# The classical rotation–vibration Hamiltonian in Eckart normal coordinates

Written in terms of momenta, the kinetic energy of a vibrating, rotating molecule is the sum of a vibrational term and a term of rigid-rotor form. In the rotor term a vibrational angular momentum is subtracted from the total angular momentum, and an effective inertia tensor replaces the ordinary one. We derive this once from velocities and once from Cartesian momenta, compare the premises, and apply the result to a model of the D₂O molecule.

## Conventions and result

Take $N$ point nuclei of masses $m_i$ that obey classical, nonrelativistic mechanics. The potential $V$ depends on the shape of the molecule and has a minimum at a non-collinear reference geometry $\mathbf r_i^0$. The centre of mass rests at the origin.

Vectors are resolved along right-handed body axes $\hat{\mathbf e}_a$, with $a,b=x,y,z$. Three angles $\Theta$ give the orientation of these axes. Their angular velocity is $\omega=W(\Theta)\dot\Theta$, and we work where the matrix $W$ is invertible. The indices $k,l,n$ label the $3N-6$ vibrations.

Stack the mass-weighted positions $\sqrt{m_i}\,\mathbf r_i$ into one vector $\mathbf q$ with $3N$ components. The stacked vectors

$$\mathbf t_a=\big(\sqrt{m_i}\,\hat{\mathbf e}_a\big),\qquad \mathbf u_a=\big(\sqrt{m_i}\,\hat{\mathbf e}_a\times\mathbf r_i\big)$$

describe a translation along axis $a$ and a rotation about it. Because the origin is the centre of mass, $\mathbf t_a\cdot\mathbf u_b=0$. The instantaneous inertia tensor is

$$I_{ab}=\mathbf u_a\cdot\mathbf u_b=\sum_i m_i\left(r_i^2\delta_{ab}-r_{ia}r_{ib}\right).\tag{1}$$

A superscript 0 marks a value at the reference geometry. The normal coordinates $Q_k$ are defined by

$$\mathbf q=\mathbf q^0+\sum_kQ_k\mathbf L_k,\qquad \mathbf L_k\cdot\mathbf L_l=\delta_{kl},\qquad \mathbf L_k\cdot\mathbf t_a=\mathbf L_k\cdot\mathbf u_a^0=0,\tag{2}$$

where the constant vectors $\mathbf L_k$ are eigenvectors of the mass-weighted Hessian of $V$. The last two relations are the Eckart conditions. They give $\sum_i m_i\mathbf r_i=0$ and $\sum_i m_i\mathbf r_i^0\times\mathbf r_i=0$, and the second of these ties the body axes to the molecule.

Let $\mathbf L_{ik}$ be the three components of $\mathbf L_k$ that belong to nucleus $i$. The Coriolis coefficients are

$$\zeta^a_{kl}=\sum_i\hat{\mathbf e}_a\cdot(\mathbf L_{ik}\times\mathbf L_{il})=-\zeta^a_{lk}.\tag{3}$$

Insert (2) into $\mathbf u_a$ and project on a mode. The reference term drops out by the rotational Eckart condition, and the triple product gives

$$\mathbf u_a\cdot\mathbf L_l=\sum_kQ_k\sum_i(\hat{\mathbf e}_a\times\mathbf L_{ik})\cdot\mathbf L_{il}=\sum_k\zeta^a_{kl}Q_k\equiv C_{al}.\tag{4}$$

The $3\times(3N-6)$ matrix $C$ thus measures the overlap between rotations and vibrations at the displaced geometry.

**Result.** Let $J$ be the total angular momentum and $P_k$ the momentum conjugate to $Q_k$. The Hamiltonian is $H=T+V$, with

$$2T=\sum_{ab}\mu_{ab}(J_a-\pi_a)(J_b-\pi_b)+\sum_kP_k^2,\tag{5}$$

$$\pi_a=\sum_{kl}\zeta^a_{kl}Q_kP_l,\qquad P_k=\dot Q_k+\sum_{a,l}\omega_a\zeta^a_{lk}Q_l,\tag{6}$$

$$\mu=(I')^{-1},\qquad I'_{ab}=I_{ab}-\sum_{kln}\zeta^a_{kn}\zeta^b_{ln}Q_kQ_l.\tag{7}$$

Here $\pi$ is the vibrational angular momentum and $I'$ the effective inertia tensor. In matrix notation, (6) and (7) read $\pi=CP$, $P=\dot Q+C^T\omega$ and $I'=I-CC^T$.

## Route 1: velocities and a Legendre transformation

**Step 1: write the kinetic energy.** The velocity of nucleus $i$ in the laboratory, resolved along the body axes, is $\mathbf v_i=\omega\times\mathbf r_i+\dot{\mathbf r}_i$. Mass-weighted and stacked, the velocities are

$$\mathbf v=\sum_a\omega_a\mathbf u_a+\sum_k\dot Q_k\mathbf L_k.$$

Square this vector and use (1), (2) and (4):

$$2T=\omega^TI\omega+2\,\omega^TC\dot Q+\dot Q^T\dot Q.\tag{8}$$

The middle term is the Coriolis coupling. It vanishes at the reference geometry, where $C=0$.

**Step 2: find the momenta.** Since $V$ contains no velocities, the momenta are derivatives of $T$:

$$J=\frac{\partial T}{\partial\omega}=I\omega+C\dot Q,\qquad P=\frac{\partial T}{\partial\dot Q}=\dot Q+C^T\omega.\tag{9}$$

The second relation is the expression for $P_k$ in (6). The first equals $J_a=\mathbf u_a\cdot\mathbf v=\hat{\mathbf e}_a\cdot\sum_im_i\mathbf r_i\times\mathbf v_i$, which identifies $J$ as the total angular momentum.

**Step 3: complete the square.** From (9),

$$P^TP=\dot Q^T\dot Q+2\,\omega^TC\dot Q+\omega^TCC^T\omega.$$

This contains the last two terms of (8) and one extra term. Subtracting the extra term from the rotational energy gives

$$2T=\omega^T(I-CC^T)\,\omega+P^TP=\omega^TI'\omega+P^TP.\tag{10}$$

**Step 4: eliminate the angular velocity.** Put $\dot Q=P-C^T\omega$ into the first relation of (9):

$$J=(I-CC^T)\,\omega+CP=I'\omega+\pi.\tag{11}$$

If $I'$ is invertible, $\omega=\mu(J-\pi)$. Because $\mu$ is symmetric, $\omega^TI'\omega=(J-\pi)^T\mu\,(J-\pi)$, and (10) becomes (5).

**Step 5: form the Hamiltonian.** The momenta conjugate to the angles are $p_\Theta=\partial T/\partial\dot\Theta=W^TJ$, so $p_\Theta^T\dot\Theta=J^T\omega$. Equations (8) and (9) give $J^T\omega+P^T\dot Q=2T$. The Legendre transform of the Lagrangian $T-V$ is therefore

$$H=2T-(T-V)=T+V,$$

in which $J$ stands for $(W^T)^{-1}p_\Theta$.

Equations (9) and (11) give the two tensors their meanings. The tensor $I$ is the response of $J$ to $\omega$ at fixed vibrational velocities, and $I'$ is the response at fixed vibrational momenta. Since $CC^T$ is positive semidefinite, the effective moment about any axis is at most the instantaneous one.

## Route 2: projection of the Cartesian momenta

This route starts from the Cartesian Hamiltonian and uses the geometric relations (1) to (4), with no result of Route 1.

**Step 1: stack the momenta.** Resolve the laboratory momenta $\mathbf p_i$ along the body axes and form $\mathbf p=(\mathbf p_i/\sqrt{m_i})$. Then $H=T+V$ with $2T=\mathbf p\cdot\mathbf p$. The total momentum is zero, so $\mathbf p\cdot\mathbf t_a=0$.

**Step 2: change coordinates canonically.** A change of coordinates is canonical if the sum of momenta times coordinate increments keeps its value. A small rotation $\delta\alpha=W\delta\Theta$ and a change of shape $\delta Q$ displace the nuclei in the laboratory by

$$\delta\mathbf q=\sum_a\delta\alpha_a\mathbf u_a+\sum_k\delta Q_k\mathbf L_k.$$

Require $\mathbf p\cdot\delta\mathbf q=p_\Theta^T\delta\Theta+P^T\delta Q$ for all increments. This gives $p_\Theta=W^TJ$, with

$$J_a=\mathbf p\cdot\mathbf u_a,\qquad P_k=\mathbf p\cdot\mathbf L_k.\tag{12}$$

The first expression is component $a$ of $\sum_i\mathbf r_i\times\mathbf p_i$, the total angular momentum.

**Step 3: expand in a fixed basis.** The three $\mathbf t_a$, the three $\mathbf u_a^0$ and the $3N-6$ vectors $\mathbf L_k$ form three mutually orthogonal sets. The $\mathbf u_a^0$ are linearly independent, because $I^0$ is positive definite for a non-collinear geometry. The $3N$ vectors are therefore a basis. The vector $\mathbf p$ has no translational part, and by (12) its coefficient along $\mathbf L_k$ is $P_k$. With three unknown coefficients $\beta_a$,

$$\mathbf p=\sum_a\beta_a\mathbf u_a^0+\sum_kP_k\mathbf L_k,\qquad 2T=\beta^TI^0\beta+P^TP.\tag{13}$$

**Step 4: fix the unknown coefficients.** Take the dot product of (13) with $\mathbf u_a$ and use (4) and (12):

$$J=K\beta+CP,\qquad K_{ab}=\mathbf u_a\cdot\mathbf u_b^0.\tag{14}$$

Thus $\pi=CP$ is the angular momentum carried by the part of $\mathbf p$ that lies along the modes. If $K$ is invertible, $\beta=K^{-1}(J-\pi)$ and

$$2T=(J-\pi)^T(K^T)^{-1}I^0K^{-1}(J-\pi)+P^TP.\tag{15}$$

**Step 5: identify the tensor.** Expand $\mathbf u_a$ in the same basis. It has no translational part, its projections on the $\mathbf u_b^0$ are $K_{ab}$, and its projections on the modes are $C_{ak}$. Hence

$$\mathbf u_a=\sum_b\left[K(I^0)^{-1}\right]_{ab}\mathbf u_b^0+\sum_kC_{ak}\mathbf L_k.$$

Inserting this in (1) gives $I=K(I^0)^{-1}K^T+CC^T$, that is,

$$I'=K(I^0)^{-1}K^T.\tag{16}$$

The matrix in (15) is the inverse of (16). It is therefore $\mu$, and (15) is (5).

**Step 6: recover the velocities.** Hamilton's equations give

$$\omega=W\frac{\partial H}{\partial p_\Theta}=\mu(J-\pi),\qquad \dot Q=\frac{\partial H}{\partial P}=P-C^T\mu(J-\pi)=P-C^T\omega.$$

The last relation completes (6).

## What each route assumes

**Both routes** use classical point masses, a centre of mass at rest, a potential that depends on shape, and constant orthonormal mode vectors. Neither expands in powers of $Q$, and neither uses the fact that the $\mathbf L_k$ diagonalise the Hessian. Equation (5) therefore holds for finite displacements, for an anharmonic $V$, and for any set of $3N-6$ vectors that satisfies (2). Both routes treat coordinates and momenta as commuting numbers.

**Route 1** needs $I'$ to be invertible. It does not use the completeness of the modes: if constraints hold some $Q_k$ at zero, the derivation goes through with sums over the remaining ones. The rotational Eckart condition enters through (4). Without it, $C_{al}$ gains the constant $\mathbf u_a^0\cdot\mathbf L_l$, and the matrix equations (8) to (11) keep their form.

**Route 2** needs $I^0$ and $K$ to be invertible. It uses the complete set of modes in Steps 3 and 5. It also uses the rotational Eckart condition to remove the cross term between $\beta$ and $P$ in (13). These extra premises yield the factorisation (16), in which $K$ is a linear function of $Q$ plus the constant $I^0$.

With all modes included, (16) gives

$$\det I'=\frac{(\det K)^2}{\det I^0}.$$

The two invertibility conditions are then the same condition. It is met at the reference geometry, where $K=I^0$, and by continuity in a neighbourhood of it.

## Example: a model of D₂O displaced along $Q_2$

Take the masses $m_{\rm D}$ = 2.014 amu and $m_{\rm O}$ = 15.995 amu. Assume a bond length $r$ = 1.0 Å, a bond angle $\theta=2\varphi$ = 105°, and the potential

$$V=\tfrac12k_r\left(\delta r_1^2+\delta r_2^2\right)+\tfrac12k_br^2\,\delta\theta^2,$$

with assumed constants $k_r$ = 800 N/m and $k_b$ = 70 N/m. All numbers below belong to this model.

### Modes and Coriolis coefficients

Place the molecule in the $xy$ plane. The deuterons lie at $x=\pm s$, and the oxygen lies on the $y$ axis at a height $h$ above the line joining them. At the reference geometry $s=r\sin\varphi$ and $h=r\cos\varphi$. Define $M=m_{\rm O}+2m_{\rm D}$ and $m_r=2m_{\rm D}m_{\rm O}/M$. List the $(x,y)$ components in the order O, D at $+s$, D at $-s$. Two orthonormal symmetric displacements are

$$\mathbf d_1=\frac{(0,0;\,1,0;\,-1,0)}{\sqrt2},\qquad \mathbf d_2=\frac{(0,2\sqrt{m_{\rm D}};\,0,-\sqrt{m_{\rm O}};\,0,-\sqrt{m_{\rm O}})}{\sqrt{2M}}.$$

Then $\mathbf q^0=X\mathbf d_1+Y\mathbf d_2$, with $X=\sqrt{2m_{\rm D}}\,r\sin\varphi$ and $Y=\sqrt{m_r}\,r\cos\varphi$. With $\rho=\sqrt{X^2+Y^2}$, the reference tensor is $I^0=\mathrm{diag}(Y^2,X^2,\rho^2)$.

To first order, a symmetric displacement changes each bond by $\sin\varphi\,\delta s+\cos\varphi\,\delta h$ and gives $r\,\delta\theta=2(\cos\varphi\,\delta s-\sin\varphi\,\delta h)$. The Hessian in the basis $\mathbf d_1,\mathbf d_2$ is therefore

$$F=2k_r\,gg^T+4k_b\,ww^T,\qquad g=\begin{pmatrix}\sin\varphi/\sqrt{2m_{\rm D}}\\ \cos\varphi/\sqrt{m_r}\end{pmatrix},\qquad w=\begin{pmatrix}\cos\varphi/\sqrt{2m_{\rm D}}\\ -\sin\varphi/\sqrt{m_r}\end{pmatrix}.$$

Its eigenvectors are

$$\mathbf L_1=\sin\chi\,\mathbf d_1+\cos\chi\,\mathbf d_2,\qquad \mathbf L_2=\cos\chi\,\mathbf d_1-\sin\chi\,\mathbf d_2,\qquad \tan2\chi=\frac{2F_{12}}{F_{22}-F_{11}}.$$

The acute solution is $\chi$ = 48.0°. It makes $\mathbf L_2$ the mode of lower frequency, the bend.

Apply $\hat{\mathbf e}_z\times$ to each nuclear part of $\mathbf d_1$ and $\mathbf d_2$, and call the results $\mathbf f_1$ and $\mathbf f_2$. Then $\mathbf u_z^0=X\mathbf f_1+Y\mathbf f_2$. The orthogonal combination $\mathbf L_3=(Y\mathbf f_1-X\mathbf f_2)/\rho$ is the antisymmetric stretch. All three modes lie in the plane, so $\zeta^x=\zeta^y=0$. Equation (3) gives $\zeta^z_{12}=0$ and

$$\zeta^z_{13}=\frac{Y\sin\chi-X\cos\chi}{\rho},\qquad \zeta^z_{23}=\frac{Y\cos\chi+X\sin\chi}{\rho}.$$

Their values are −0.132 and 0.991, and their squares add to 1.

### Effective inertia

Set $Q_1=Q_3=0$. The matrix $C$ then has one nonzero element, $C_{z3}=\zeta^z_{23}Q_2$, so $\pi_z=\zeta^z_{23}Q_2P_3$. The inertia tensor is diagonal, with

$$I_{xx}=(Y-Q_2\sin\chi)^2,\qquad I_{yy}=(X+Q_2\cos\chi)^2,\qquad I_{zz}=\rho^2-2\rho\,\zeta^z_{13}Q_2+Q_2^2.$$

Route 1 leaves the first two moments unchanged and gives

$$I'_{zz}=I_{zz}-(\zeta^z_{23}Q_2)^2=(\rho-\zeta^z_{13}Q_2)^2.$$

Route 2 gives $K_{zz}=\rho(\rho-\zeta^z_{13}Q_2)$, and $K_{zz}^2/\rho^2$ is the same expression.

A displacement $Q_2$ = 0.2 $\mathrm{amu}^{1/2}$ Å opens the bond angle to 117°. The moments, in amu Å², are:

| Axis | Reference $I^0$ | Instantaneous $I$ | Effective $I'$ |
|---|---|---|---|
| $x$ | 1.192 | 0.8901 | 0.8901 |
| $y$ | 2.535 | 2.980 | 2.980 |
| $z$ | 3.728 | 3.870 | 3.831 |

### Kinetic energy

At this geometry let the axes turn about $z$ with $\omega_z$ = 10 rad/ps. Take $\dot Q_1=0$, $\dot Q_2$ = 20 and $\dot Q_3$ = 5, in $\mathrm{amu}^{1/2}$ Å/ps. Equation (9) gives $P_2=\dot Q_2$ and $P_3$ = 6.98 in the same unit. The angular momenta are $J_z$ = 39.69 and $\pi_z$ = 1.38, in amu Å²/ps.

The velocity form (8) gives $T$ = 43.11 meV, and the momentum form (5) gives the same 43.11 meV. At the same momenta, omitting $\pi_z$ from (5) would give 44.57 meV, and using $I$ in place of $I'$ would give 42.90 meV.

As $Q_2$ increases from zero, $I'_{yy}$ and $I'_{zz}$ grow, the latter because $\zeta^z_{13}$ is negative. The moment $I'_{xx}$ falls and reaches zero at $Q_2=Y/\sin\chi$ = 1.47 $\mathrm{amu}^{1/2}$ Å. There the three nuclei are collinear, $\det K=0$, and the invertibility premise of both routes fails. For every smaller positive $Q_2$ on this path, (5) holds.

A gap of $(\zeta^z_{23}Q_2)^2$ opens between $I_{zz}$ and $I'_{zz}$ in the plot of the moments against $Q_2$ at $Q_1=Q_3=0$, while the instantaneous and effective moments about $x$ and $y$ coincide. At the collinear geometry, where $I'_{xx}$ touches zero, $I_{zz}$ meets $I_{yy}$ at 6.64 amu Å², but $I'_{zz}$ has reached only 4.52 amu Å².

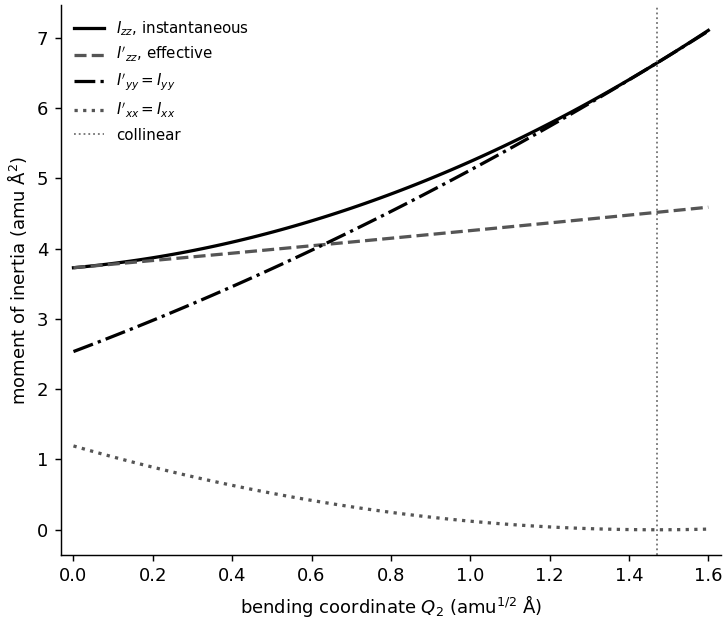

